# Silica, water and the $-8/3$ law in chloride growth of GaAs

Dear colleague,

The silicon activity over your GaAs should fall as $p_{\mathrm{HCl}}^{-8/3}$ when $\mathrm{SiCl_4}$ is the dominant silicon species and the silica wall supplies all the silicon and all the water. I want to test the last of these premises, that no water comes from elsewhere. Dropping it lowers the exponent, and two growth runs suffice to find out by how much.

**Premises and notation.** The gas is ideal, at one temperature $T$, and in equilibrium with pure solid silica. I write $x$ for the partial pressure of HCl in this equilibrated gas (not at the inlet), $h$ for that of $\mathrm{H_2}$, $w$ for that of water and $p$ for that of the dominant species $\mathrm{SiCl}_n\mathrm{H}_{4-n}$. The silicon activity $a$ refers to pure solid silicon. $T$ and $h$ are held fixed, and silicon and oxygen lost from the gas to the layer are left out of the balance.

## Where the assumption enters

Two equilibria are needed. The first is the attack on the wall,

$$\mathrm{SiO_2(s)}+n\,\mathrm{HCl}+(4-n)\,\mathrm{H_2}\rightleftharpoons \mathrm{SiCl}_n\mathrm{H}_{4-n}+2\,\mathrm{H_2O},\qquad p\,w^2=K_n\,x^n h^{4-n}.$$

The second fixes the silicon activity,

$$\mathrm{SiO_2(s)}+2\,\mathrm{H_2}\rightleftharpoons \mathrm{Si}+2\,\mathrm{H_2O},\qquad a=K_r\,\frac{h^2}{w^2}.$$

HCl does not appear in the second relation. At fixed $T$ and $h$ it acts on $a$ through the water pressure alone.

The assumption enters when we close the system. If each silicon atom in the gas brings two water molecules and there is no other water, then $w=2p$. The first equilibrium becomes $w^3=2K_n x^n h^{4-n}$, so $w\propto x^{n/3}$ and

$$a\propto x^{-2n/3}.$$

For $\mathrm{SiCl_4}$, $n=4$ gives the exponent $-8/3$.

## Letting in external water

Now let the gas also carry water that did not come from the wall, with partial pressure $w_0$ in the equilibrated mixture, the same in all runs. The balance is then

$$w=w_0+2p.$$

From here on $n=4$ and $K\equiv K_4$. Let $s=(2Kx^4)^{1/3}$ be the water pressure that the wall would produce in a gas without external water. Inserting $p=(w-w_0)/2$ into the attack equilibrium gives

$$w^2(w-w_0)=s^3.$$

With $u=w/s$ and $b=w_0/s$ this reads $u^3-bu^2=1$, or

$$b=u-\frac{1}{u^2}.$$

For small $b$, put $u=1+\delta$. Then $b=3\delta-3\delta^2+\dots$, which inverts to $\delta=b/3+b^2/9+\dots$. Let $a_0$ be the activity at the same $x$ with $w_0=0$. Since $a\propto w^{-2}$,

$$\frac{a}{a_0}=\frac{1}{u^2}=1-\frac{2}{3}\,b+\frac{1}{9}\,b^2+\dots$$

The first correction is therefore a relative loss of silicon activity of $2w_0/(3s)$. Because $s\propto x^{4/3}$, this loss shrinks as $x^{-4/3}$ when you add HCl.

The slope of your log-log plot changes too. Define $m=-\,d\ln a/d\ln x$ at fixed $w_0$. Differentiating $2\ln w+\ln(w-w_0)=4\ln x+\text{const}$ and using $m=2\,d\ln w/d\ln x$, I find

$$m=\frac{8(1-f)}{3-2f},\qquad f=\frac{w_0}{w}.$$

Here $f$ is the external share of the water. In terms of $u$ the same result is $m=8/(u^3+2)$, and its expansion is

$$m=\frac{8}{3}-\frac{8}{9}\,b+\dots$$

The formula contains both limits. At $f=0$ we recover $m=8/3$. As $f\to1$ the water is fixed from outside, $m\to0$, and the activity no longer depends on HCl. Halfway down, $m=4/3$ requires $f=3/4$, which happens at

$$x_{1/2}=\left(\frac{8\,w_0^3}{27\,K}\right)^{1/4}.$$

## How large it is at high HCl

For numbers I use a model reactor with an assumed attack constant $K$ = 4 × 10⁻¹⁷ Pa⁻¹ and an assumed external water pressure $w_0$ = 0.005 Pa. The results below belong to this model. At $x$ = 1000 Pa of HCl, the wall alone would give $s$ = 0.0431 Pa of water, so $b$ = 0.116.

The first-order loss of silicon activity is 7.74 %. Solving the cubic gives 7.58 %, so the first-order term slightly overstates the loss. The exponent drops from 8/3 to 2.56; its first-order estimate is 2.56.

The same model at four HCl pressures gives:

| $x$ (Pa) | external share $f$ | $a/a_0$ | exponent $m$ |
|---|---|---|---|
| 250 | 0.560 | 0.578 | 1.87 |
| 500 | 0.264 | 0.815 | 2.38 |
| 1000 | 0.112 | 0.924 | 2.56 |
| 2000 | 0.0453 | 0.970 | 2.63 |

The exponent reaches half its ideal value at $x_{1/2}$ = 174 Pa. Going down in HCl thus bends the log-log plot towards a plateau, although the wall chemistry and the dominant chloride are the same throughout.

Replacing the balance $w=2p$ by $w=w_0+2p$ turns the straight line of the ideal law into the bent curve in the figure, drawn for $w_0$ = 0.005 Pa and $K$ = 4 × 10⁻¹⁷ Pa⁻¹ at fixed $T$ and $h$. Both activities are divided by the plateau value that the external water alone would set. The two curves approach each other at high HCl and separate towards low HCl, where the bent one levels off; the vertical line marks $x_{1/2}$, where its slope is half the ideal one.

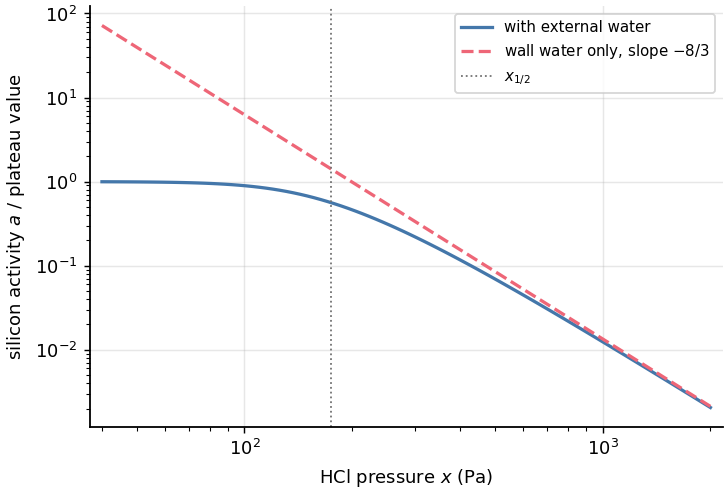

## What two runs can tell you

You need neither $K$ nor a water reading to find $f$. Suppose that the silicon concentration $S$ in your GaAs layers is proportional to $a$, with the same factor in every run. Define

$$y=S^{-1/2},\qquad X=x^4S.$$

Since $y\propto w$ and $X\propto x^4/w^2\propto w-w_0$, a plot of $X$ against $y$ is a straight line. It meets the axis $X=0$ at the value $y_0$ that corresponds to $w_0$. Two runs at different HCl pressures give

$$y_0=\frac{X_2y_1-X_1y_2}{X_2-X_1},\qquad f_i=\frac{y_0}{y_i}.$$

An intercept at $y_0=0$ means that the wall supplies all the water. A positive intercept gives the external share in each run, and with it the local exponent.

In the model, halving the HCl from 1000 to 500 Pa raises $S$ by a factor of 5.60, where the ideal law would give 6.35. If you read a single power law from these two runs, you would find an exponent of 2.49. With $\mathrm{SiCl_4}$ as the sole silicon carrier, that shortfall from 8/3 comes entirely from the external water. Under these premises, then, a low exponent should send you to the intercept $y_0$ before you assign the silicon to a chloride with fewer chlorine atoms.